# Carbon and oxygen: two p electrons against two p holes

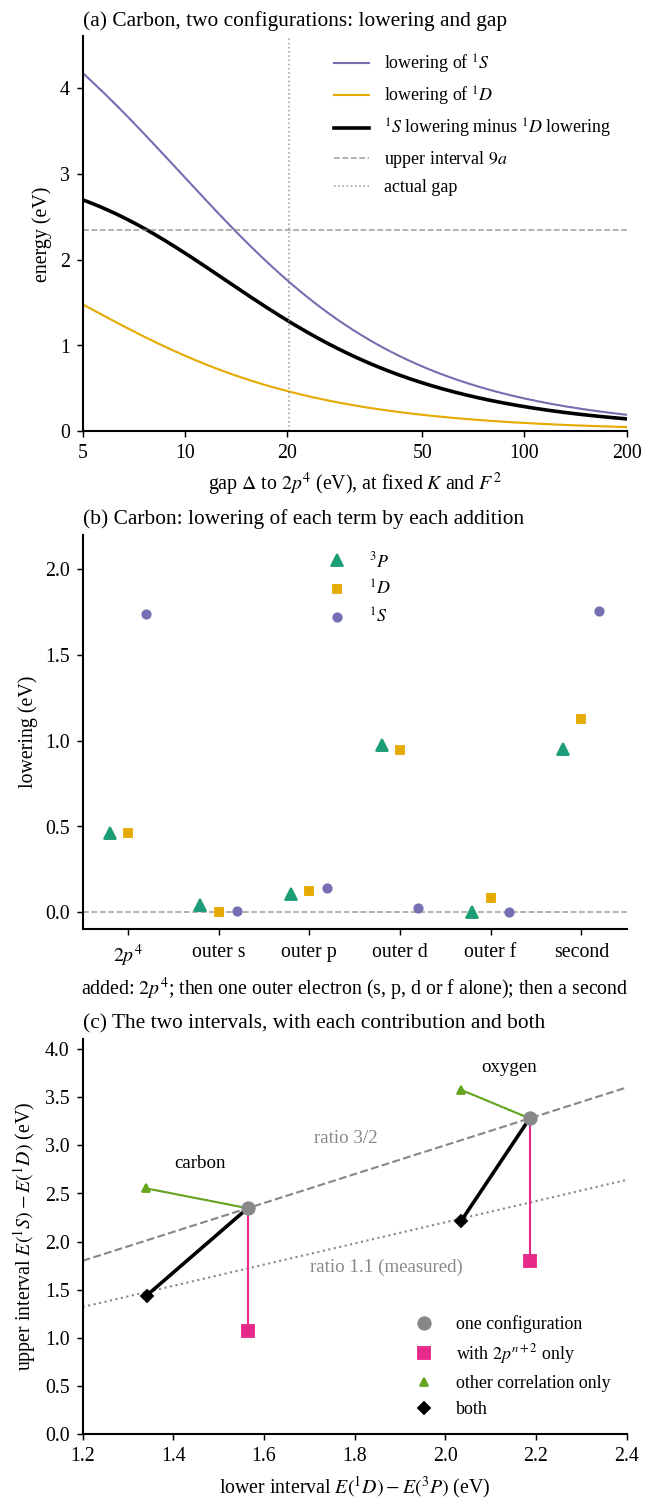

Carbon ($2p^2$) has two electrons in its open shell; oxygen ($2p^4$) has two holes. Both give the terms $^3P$, $^1D$ and $^1S$, in that order. How much of carbon's spacing carries over to oxygen?

**The starting ratio carries over.** In panel (c), the grey circles, calculated with one configuration each, lie on the same 3/2 line. Oxygen sits farther out because its 2p electrons repel more strongly.

**The large effect carries over too.** Mixing in the configuration with both 2s electrons moved into 2p takes each atom down the magenta line. Compare its length with the height of the grey circle: the upper interval loses roughly half its size in both atoms. The line is vertical, so the lower interval is untouched.

**The reason for the vertical line changes.** In carbon, $^3P$ and $^1D$ are lowered equally, as the first column of (b) shows. In oxygen, neither moves: the added configuration, $2p^6$, is a closed shell and contains only $^1S$.

**The remaining correlation is a smaller correction to the upper interval.** Promoting up to two electrons to outer orbitals, without that 2s-to-2p configuration, gives the green lines. They raise the upper interval by only 0.2–0.3 eV, but also narrow the lower one. Now shift carbon's green line so that it starts at the magenta square. It ends near 1.3 eV, below the black diamond by between 0.1 and 0.2 eV. Oxygen misses by a similar amount. The two effects nearly add, and their combination brings both atoms close to the measured ratio.

**When would the large effect be negligible?** Panel (a) varies carbon's gap to $2p^4$ in the two-configuration model, with all else fixed. For the thick curve to fall to a tenth of the dashed line, about 0.23 eV, the gap must be near 120 eV, six times the actual one. In the other direction, find where the two lines cross: at smaller gaps, this model would put $^1S$ below $^1D$.